Question: How does the contact radius of a touch-mode pressure gauge depend on pressure?

I am designing a pressure gauge with a round polyimide membrane over a sealed, evacuated cavity. Pressure pushes the membrane onto a flat floor, and the readout returns the radius b of the touching disc. The membrane radius is 500 µm and the gap is 2 µm. For the dry membrane I assume a tension of 100 N/m. How do I get b from the pressure? Moist air may change the tension: can the gauge be made safe against that?

Answer:

The contact law follows from force balance on a disc cut out of the membrane. Below it is built up in six problems, each followed by its solution, and the last one treats your gauge.

Conventions and premises

• a is the membrane radius, g the gap, r the distance from the centre.
• w(r) is the deflection, counted positive towards the floor. The clamped edge has w(a) = 0, and the floor requires w ≤ g.
• p is the pressure difference across the membrane, uniform and directed towards the floor. With an evacuated cavity it equals the absolute pressure of the gas outside.
• N is the tension, a force per length. It is the same in all directions and at all points, and it stays constant during deflection.
• Slopes are small, bending stiffness is neglected, and pressure and floor reaction are the sole transverse loads.
• The floor is rigid, frictionless and non-adhesive: it can push on the membrane but cannot pull.

PROBLEM 1. At what pressure does the membrane first touch the floor?

Solution. Cut out a disc of radius r around the centre. Pressure pushes it towards the floor with the force πr²p. The surrounding membrane pulls on its rim, and for small slopes the component of that pull towards the floor is 2πr N w′(r). Without contact the two add to zero:

2πr N w′ + πr²p = 0, so w′(r) = −pr/(2N).

Integrating from r to the edge, where w = 0, gives

w(r) = p(a² − r²)/(4N).

The deflection is largest at the centre, where it equals pa²/(4N). It reaches the gap g at the first-touch pressure

p₁ = 4Ng/a².

PROBLEM 2. For p > p₁, let the disc r ≤ b lie on the floor. What pressure does the floor exert, and at what slope does the membrane leave it?

Solution. Inside the contact w = g, so w′ = 0 and the rim of any smaller disc supplies no transverse force. The floor must balance the pressure on each such disc, so its reaction pressure equals p throughout r < b.

At r = b the floor might also exert a concentrated force f per length of the contact edge. Since the floor can only push, f ≥ 0. Balance on a disc reaching just beyond b reads

2πb N w′(b⁺) + πb²p − πb²p − 2πb f = 0, so w′(b⁺) = f/N ≥ 0.

The membrane must not enter the floor. Because w(b) = g and w ≤ g outside, w′(b⁺) ≤ 0. Both conditions hold together if and only if

w′(b⁺) = 0 and f = 0.

The membrane therefore leaves the floor tangentially.

PROBLEM 3. Find the shape of the free ring b < r < a and the law for b.

Solution. Cut out a disc with b < r < a. The floor now pushes back with the total force πb²p, so

2πr N w′ + πr²p − πb²p = 0,

w′(r) = −(p/2N)(r − b²/r).

This slope vanishes at r = b, as Problem 2 demands. Integration from r to a, with w(a) = 0, gives

w(r) = (p/4N)[a² − r² − 2b² ln(a/r)].

At r = b the deflection must equal the gap. Setting w(b) = g and multiplying by 4N/p yields the contact law:

4Ng/p = a² − b² − 2b² ln(a/b).

As b → 0 the term b² ln(a/b) vanishes, leaving 4Ng/p = a². That is the first-touch pressure of Problem 1.

The remaining contact conditions are met as well. For r > b the slope is negative, so w < g in the free ring, and the floor's reaction p is positive. The energy ∫(N|∇w|²/2 − pw) dA is strictly convex for a fixed edge, and the set of shapes with w ≤ g is convex. The equilibrium found here is therefore the unique energy minimum.

PROBLEM 4. Does each pressure above p₁ give one contact radius, and can the floor be covered completely?

Solution. Put β = b/a and divide the contact law by a²:

p₁/p = F(β), with F(β) = 1 − β² − 2β² ln(1/β).

Differentiation gives

F′(β) = −2β − 4β ln(1/β) + 2β = −4β ln(1/β),

which is negative for 0 < β < 1. F falls steadily from 1 at β → 0 to 0 at β = 1. Each p > p₁ thus gives exactly one β between 0 and 1, and β grows with pressure. Full coverage, β = 1, would require p₁/p = 0, which no finite pressure provides.

The width d = a − b of the free ring at high pressure follows from the same function. With δ = 1 − β → 0, ln(1/β) approaches δ, so F′ approaches −4δ and F approaches 2δ². Inserting this in p₁/p = F gives

d → √(2Ng/p) for p → ∞.

The radius a has dropped out: the narrow ring behaves like a straight strip that meets the floor tangentially, for which pd²/(2N) = g.

PROBLEM 5. How strongly does b respond to pressure, and what pressure error follows from an error in b?

Solution. Differentiate the contact law with N, g and a fixed. The left side changes by −(4Ng/p²) dp. The right side changes by −4b ln(a/b) db, because the terms −2b db and +2b db cancel. Hence

db/dp = Ng/[p² b ln(a/b)].

As p falls towards p₁, b tends to zero and so does b ln(a/b). The response db/dp then grows without bound.

A small reading error Δb produces, to first order, the pressure error

Δp = [p² b ln(a/b)/(Ng)] Δb.

PROBLEM 6. Apply the law to the polyimide gauge.

The dimensions and the dry tension are those of the question. The results belong to this model gauge, since its tension is an assumed value.

(a) Find the first-touch pressure of the dry gauge.
(b) Find b at p = 10 kPa, the response there, and the pressure error caused by a reading error of 1 µm.
(c) Moist air is assumed to lower the tension by 10 %. What does the gauge report at the same pressure if it still uses its dry calibration?
(d) Remove this error without measuring the tension.

Solution.

(a) p₁ = 4Ng/a² = 3.20 kPa.

(b) The pressure lies above first touch, so the contact law applies. It requires

F(β) = p₁/p = 0.320.

Solving this equation numerically on 0 < β < 1 gives β = 0.5621, and therefore

b = βa = 281.1 µm.

The response from Problem 5 is

db/dp = 12.4 µm/kPa,

and a reading error of 1 µm corresponds to a pressure error of 81.0 Pa.

The small-slope premise can be checked at the clamped edge, where the free ring is steepest. There |w′(a)| = pa(1 − β²)/(2N) = 0.0171, which is below one twentieth.

(c) The moist tension is 90 N/m. First touch moves to 2.88 kPa, and the contact law now requires F(β) = 0.288. This gives β = 0.5872 and

b = 293.6 µm.

The dry calibration inserts this radius together with the old tension. It reports

p_read = 4N_dry g/[a² F(b/a)] = 11.1 kPa.

The true pressure contains N_moist in place of N_dry, so

p_read/p = N_dry/N_moist.

The gauge reads 11.1 % too high. This relative error does not depend on the pressure, provided the membrane touches the floor.

Which pressure belongs to a measured contact radius, and how far off is the dry calibration in moist air? The contact law is plotted for a = 500 µm and g = 2 µm, with the dry tension of 100 N/m and the moist tension of 90 N/m. Both curves start flat at their first-touch pressures and steepen as the contact grows; at the radius read in moist air, the moist curve gives the true 10 kPa and the dry curve 11.1 kPa.

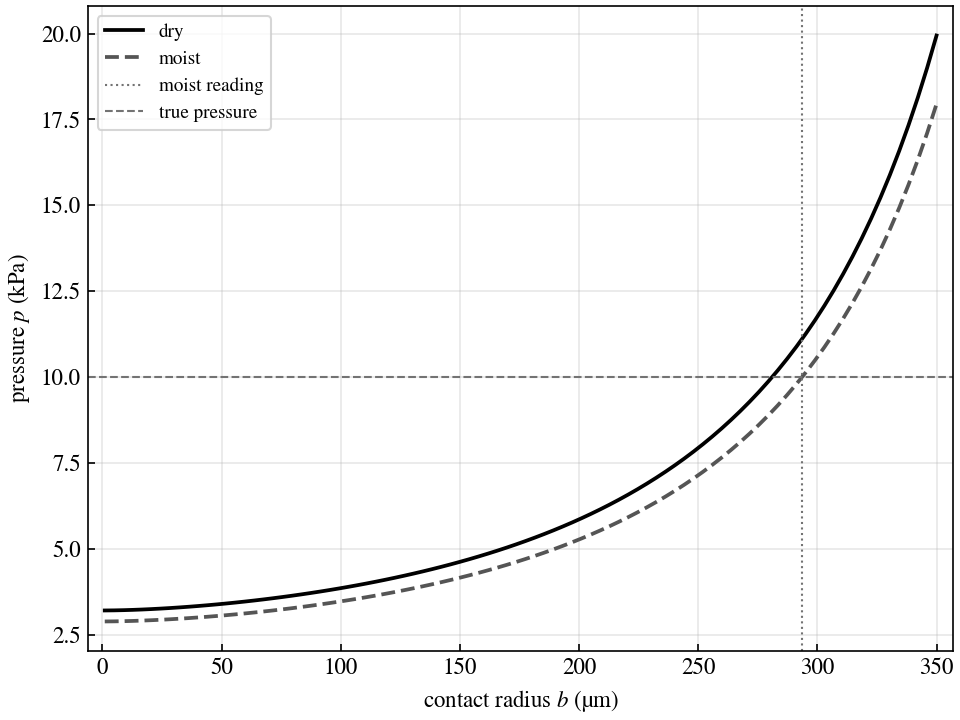

(d) Apply one known reference pressure p_ref, high enough for contact, and record its contact radius b_ref in the same moist state. The contact law holds for both readings:

p_ref F(b_ref/a) = 4Ng/a² = p F(b/a).

The common middle term cancels, leaving

p = p_ref F(b_ref/a)/F(b/a).

Neither N nor g appears. What must be known is a, and what must hold is that N, g and a are the same during both readings.

Take p_ref = 5 kPa. In the moist state the model gives b_ref = 190.1 µm, for which F(b_ref/a) = 0.576. The unknown pressure gives the radius found in (c), for which F(b/a) = 0.288. The corrected reading is

p = 5 kPa × 0.576 / 0.288 = 10 kPa,

which is the true pressure.

So the answer to both questions is the contact law

4Ng/p = a² − b² − 2b² ln(a/b), for p > 4Ng/a².

It turns the measured radius into a pressure, and a single reference reading taken with the same N, g and a removes the tension from the result.